# One Holstein polaron: energy bounds, concavity and the total displacement

One electron hops on a lattice of oscillators and pulls on the oscillator at its own site. Its ground energy $E_0$ can be enclosed between two simple expressions without solving for the polaron, and the lattice displacement summed over all sites can be found in closed form. At each **Predict** prompt, cover the text below it and commit to an answer before reading on.

## 1. Premises and conventions

The lattice is simple cubic with $N=L^3$ sites, $L\ge 3$, and periodic boundaries. Each site has $z=6$ nearest neighbours. There is one electron, and its spin plays no part. Each site $n$ carries one oscillator of mass $M$, spring constant $K=M\omega_0^2$ and displacement $x_n$. The Hamiltonian is

$$H=-t\sum_{\langle ij\rangle}\left(c_i^\dagger c_j+c_j^\dagger c_i\right)+\sum_n\left(\frac{p_n^2}{2M}+\frac{K x_n^2}{2}\right)-A\sum_n n_n x_n ,$$

with $t>0$, each bond $\langle ij\rangle$ counted once, and $n_n=c_n^\dagger c_n$. The constant $A$ is the force that the electron exerts on the oscillator at its site. With one electron present,

$$\sum_n n_n=1 .$$

Now introduce phonon operators by

$$x_n=\ell\,(b_n+b_n^\dagger),\qquad \ell=\sqrt{\frac{\hbar}{2M\omega_0}},\qquad g=\frac{A\ell}{\hbar\omega_0}.$$

Energies are measured from the zero-point energy $N\hbar\omega_0/2$. Then $H=T+V$, where $T$ is the hopping term and

$$V=\hbar\omega_0\sum_n b_n^\dagger b_n-g\hbar\omega_0\sum_n n_n(b_n+b_n^\dagger).$$

The polaron energy scale is

$$E_p=g^2\hbar\omega_0=\frac{A^2\ell^2}{\hbar\omega_0}=\frac{A^2}{2K}.$$

**Why eigenvectors can be normalised.** At $t=0$ the electron stays on one site, and $V$ describes $N$ independent oscillators, one of them shifted. The levels are spaced by $\hbar\omega_0$ and have finite degeneracy for finite $N$. Adding the bounded operator $T$ keeps the spectrum discrete. So $H$ has normalisable eigenvectors, and $E_0$ is the minimum of $\langle\psi|H|\psi\rangle$ over normalised states $\psi$.

## 2. The lower bound

**Predict.** The two parts $T$ and $V$ do not commute. Can their separate minima still tell you something about the minimum of the sum?

They can. For each normalised state, $\langle H\rangle=\langle T\rangle+\langle V\rangle$, and neither term can fall below its own minimum. We therefore need the two minima.

**Hopping.** Write a general state as

$$|\psi\rangle=\sum_n|n\rangle\otimes|\phi_n\rangle,\qquad \sum_n\|\phi_n\|^2=1,$$

where $|n\rangle$ places the electron on site $n$ and $|\phi_n\rangle$ is the accompanying, unnormalised phonon state. Then

$$\langle T\rangle=-t\sum_{\langle ij\rangle}2\,\mathrm{Re}\,\langle\phi_i|\phi_j\rangle .$$

Expand the squared difference across each bond:

$$t\sum_{\langle ij\rangle}\|\phi_i-\phi_j\|^2=t\sum_{\langle ij\rangle}\left(\|\phi_i\|^2+\|\phi_j\|^2\right)-t\sum_{\langle ij\rangle}2\,\mathrm{Re}\,\langle\phi_i|\phi_j\rangle .$$

Each site belongs to $z$ bonds, so the first sum on the right equals $z$. Hence

$$\langle T\rangle+zt=t\sum_{\langle ij\rangle}\|\phi_i-\phi_j\|^2\ge 0 .\tag{1}$$

**Local part.** Since $n_n^2=n_n$ for one electron and $\sum_n n_n=1$, completing the square gives

$$V=\hbar\omega_0\sum_n\left(b_n^\dagger-g\,n_n\right)\left(b_n-g\,n_n\right)-E_p .\tag{2}$$

To check this, multiply out: the cross terms reproduce the coupling, and the last product gives $g^2\hbar\omega_0\sum_n n_n=E_p$, which the final term removes. Each term in the sum has the form $B^\dagger B$ and so has a non-negative expectation value. Therefore $\langle V\rangle\ge -E_p$.

Adding the two results gives

$$E_0\ge -zt-E_p .$$

## 3. The upper bound

The expectation value of $H$ in any normalised trial state lies at or above $E_0$. Two trial states suffice.

**Predict.** Which trial state minimises $T$, and which minimises $V$? What does each one pay in the other term?

**Spread electron, undisturbed lattice.** Take $|\phi_n\rangle=N^{-1/2}|0\rangle$ on every site, where $|0\rangle$ is the phonon vacuum. All differences in (1) vanish, so $\langle T\rangle=-zt$. There are no phonons, and $\langle 0|b_n+b_n^\dagger|0\rangle=0$, so $\langle V\rangle=0$. The energy is $-zt$.

**Electron on one site, relaxed lattice.** Put the electron on site $m$. Let oscillator $m$ be in the coherent state with $b_m|g\rangle=g|g\rangle$, and leave the other oscillators in their vacua. Every factor $(b_n-g\,n_n)$ in (2) annihilates this state, so $\langle V\rangle=-E_p$. Hopping moves the electron to a different site, which is orthogonal to $|m\rangle$, so $\langle T\rangle=0$. The energy is $-E_p$.

The better of the two states gives the upper bound. Together with Section 2,

$$\boxed{-zt-E_p\;\le\;E_0\;\le\;\min(-zt,\,-E_p)}\tag{3}$$

**Predict.** How wide is this window?

Subtract the lower end from the upper end:

$$\min(-zt,-E_p)+zt+E_p=\min(E_p,\,zt).$$

The width is the smaller of the two competing energies. It closes at $g=0$ and at $t=0$, where (3) gives $E_0=-zt$ and $E_0=-E_p$, respectively.

## 4. Concavity in the coupling and in the hopping

Hold $\hbar\omega_0$ fixed. Both $t$ and $g$ then enter $H$ linearly.

**Predict.** For a fixed trial state, what is the graph of $\langle H\rangle$ against $g$? What shape results from taking the lowest such graph at each $g$?

Each graph is a straight line, and the lower envelope of straight lines is concave. To prove it, take two parameter pairs $P=(t,g)$ and $P'=(t',g')$ with $t,t'\ge 0$, and a number $0\le\theta\le1$. Let $\psi$ be a ground state at the intermediate pair $\theta P+(1-\theta)P'$. Linearity gives

$$E_0(\theta P+(1-\theta)P')=\theta\langle\psi|H(P)|\psi\rangle+(1-\theta)\langle\psi|H(P')|\psi\rangle .$$

By the variational principle, each expectation value on the right is at least the corresponding ground energy. Thus

$$E_0(\theta P+(1-\theta)P')\ge\theta E_0(P)+(1-\theta)E_0(P').\tag{4}$$

So $E_0$ is concave in $g$ at fixed $t$, concave in $t$ at fixed $g$, and jointly concave in the pair.

**Predict.** What happens to $E_0$ when $g$ changes sign?

The unitary transformation $b_n\to-b_n$ on every site reverses the sign of the coupling and leaves the rest of $H$ unchanged, so $E_0(-g)=E_0(g)$. For $0\le g<g'$, the point $g$ lies between $-g'$ and $g'$. Concavity, with equal values at those two ends, gives $E_0(g)\ge E_0(g')$. Stronger coupling therefore never raises the ground energy.

Concavity also constrains the displacement at the electron's own site. Let

$$S(g)=\sum_n\langle n_n(b_n+b_n^\dagger)\rangle$$

in a ground state at coupling $g$. Using that state as a trial state at $g'$ gives

$$E_0(g')\le E_0(g)-(g'-g)\,\hbar\omega_0\,S(g).$$

Exchange the roles of $g$ and $g'$ and add the two inequalities:

$$(g'-g)\left[S(g')-S(g)\right]\ge0 .$$

The on-site displacement, in units of $\ell$, cannot decrease as $g$ increases.

## 5. The total displacement

The bounds in (3) concern the ground state. The next result holds for every eigenstate.

**Predict.** In a stationary state the mean total force on the oscillators should vanish. The electron pulls with force $A$ wherever it is. What total displacement makes the springs balance that pull?

Force balance suggests $K\sum_n\langle x_n\rangle=A$. To prove it, isolate the uniform phonon mode

$$b_0=\frac{1}{\sqrt N}\sum_n b_n ,$$

and choose $N-1$ further modes orthogonal to it. The phonon energy keeps the form $\hbar\omega_0\sum b^\dagger b$ in the new modes because all oscillators have the same frequency.

**Predict.** The uniform mode has the same amplitude on every site. How does its coupling depend on the electron's position?

It does not. The uniform part of $b_n$ is $b_0/\sqrt N$, so the mode enters the coupling as

$$-\frac{g\hbar\omega_0}{\sqrt N}\left(\sum_n n_n\right)(b_0+b_0^\dagger)=-\frac{g\hbar\omega_0}{\sqrt N}(b_0+b_0^\dagger).$$

Define the shifted operator $\tilde b=b_0-g/\sqrt N$, which obeys $[\tilde b,\tilde b^\dagger]=1$. Completing the square gives

$$H=H'+\hbar\omega_0\,\tilde b^\dagger\tilde b-\frac{E_p}{N}.\tag{5}$$

Here $H'$ contains the electron and the other $N-1$ modes. It acts on different degrees of freedom from $\tilde b$, so the uniform mode is an independent shifted oscillator.

Let $\psi$ be a normalised eigenstate of $H$ with energy $E$. Expand it in the number states $|\tilde m\rangle$ of $\tilde b^\dagger\tilde b$:

$$|\psi\rangle=\sum_m|\chi_m\rangle\otimes|\tilde m\rangle .$$

Inserting this into (5) gives, for each $m$,

$$H'|\chi_m\rangle=\left(E+\frac{E_p}{N}-m\hbar\omega_0\right)|\chi_m\rangle .$$

Since $H$ is bounded below, so is $H'$, and a finite number of terms can be non-zero.

**Predict.** If several $|\chi_m\rangle$ are non-zero, can they overlap with each other?

No. They belong to different eigenvalues of the Hermitian operator $H'$, so they are orthogonal. Therefore

$$\langle\tilde b\rangle=\sum_m\sqrt{m+1}\,\langle\chi_m|\chi_{m+1}\rangle=0 .$$

This argument also covers superpositions within a degenerate level. It follows that $\langle b_0\rangle=g/\sqrt N$, and so $\sum_n\langle b_n\rangle=\sqrt N\,\langle b_0\rangle=g$. Adding the complex conjugate gives

$$\boxed{\sum_n\langle b_n+b_n^\dagger\rangle=2g,\qquad \sum_n\langle x_n\rangle=2g\ell=\frac{A}{K}}\tag{6}$$

The last equality follows from the definitions:

$$2g\ell=\frac{2A\ell^2}{\hbar\omega_0}=\frac{A}{M\omega_0^2}=\frac{A}{K}.$$

**Predict.** Keep $A$ and $K$ fixed and make the oscillators heavier. Which changes, $g$ or the total displacement?

The coupling $g$ changes. With $K$ fixed, $\omega_0\propto M^{-1/2}$ and $\ell\propto M^{-1/4}$, so $g\propto M^{1/4}$. The product $g\ell$ stays the same. At fixed $A$ and $K$, the total displacement is independent of both $t$ and $\omega_0$.

## 6. What the sum leaves open

Does a fixed total displacement mean that the electron is self-trapped?

Consider an eigenstate that is also an eigenstate of the lattice translations. Every site then has the same mean displacement, and (6) gives $\langle x_n\rangle=A/(NK)$. To see the distortion that accompanies the electron, measure positions relative to it:

$$D_r=\sum_m\langle n_m\,x_{m+r}\rangle .$$

Summing over all separations $r$ and using $\sum_m n_m=1$ gives

$$\sum_r D_r=\Big\langle\sum_m n_m\sum_n x_n\Big\rangle=\frac{A}{K}.$$

The sum rule fixes the total of this profile and leaves its shape free. At $t=0$, the ground state has $D_0=A/K$ and no displacement at other separations. For $t>0$, any part of $A/K$ missing from $D_0$ has to appear at other separations. The value of the sum alone therefore cannot distinguish a compact distortion from an extended one.

## 7. Numerical illustration: a cubic lattice with the SrTiO₃ spacing

The model keeps one orbital per site, with equal hopping along the three axes. The lattice constant is $a=$ 3.905 Å, a compiled room-temperature value for cubic SrTiO₃ (Zhang, 2017). The other inputs are assumed model parameters:

- rigid-lattice band mass $m_b=$ 1 electron mass
- phonon energy $\hbar\omega_0=$ 80 meV
- coupling $g=$ 2
- oscillator mass $M=$ 16 amu

**Hopping.** The rigid-lattice band is $-2t(\cos k_xa+\cos k_ya+\cos k_za)$. Near $k=0$ it becomes $-6t+ta^2k^2$. Equating the quadratic term to $\hbar^2k^2/(2m_b)$ gives

$$t=\frac{\hbar^2}{2m_ba^2}.$$

This yields $t=$ 0.250 eV and $zt=$ 1.50 eV.

**Energy window.** The polaron scale is $E_p=g^2\hbar\omega_0=$ 0.320 eV.

**Predict.** Which trial state sets the upper bound?

Here $E_p<zt$, so the spread electron does. Equation (3) places the model's ground energy between −1.82 eV and −1.50 eV. The width of the window is $E_p$.

The coupling $g$ is varied in the plot, with $\hbar\omega_0=$ 80 meV and $zt=$ 1.50 eV held fixed, and the curves show the two trial energies and the lower bound. The ground energy lies between the lower bound and whichever trial energy is lower. This window widens with $g$ until the trial energies cross at $g=$ 4.33, and beyond the crossing its width stays at $zt$.

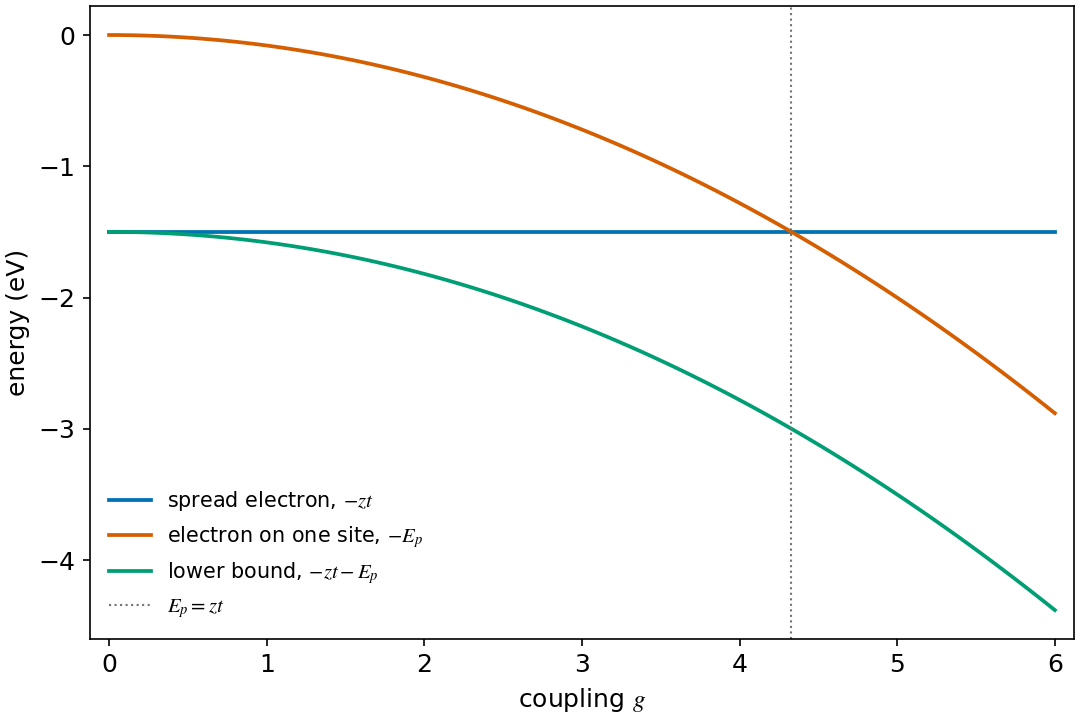

**Displacement.** The oscillator length is $\ell=$ 0.0404 Å. The spring constant is $K=M\omega_0^2=$ 24.5 eV/Å², and the force is $A=g\hbar\omega_0/\ell=$ 3.96 eV/Å. Equation (6) then gives

$\sum_n\langle x_n\rangle=A/K=$ 0.162 Å,

or 4.14 percent of the lattice constant. Every eigenstate of this model has this total displacement, and changing $t$ at fixed $A$ and $K$ leaves it unchanged.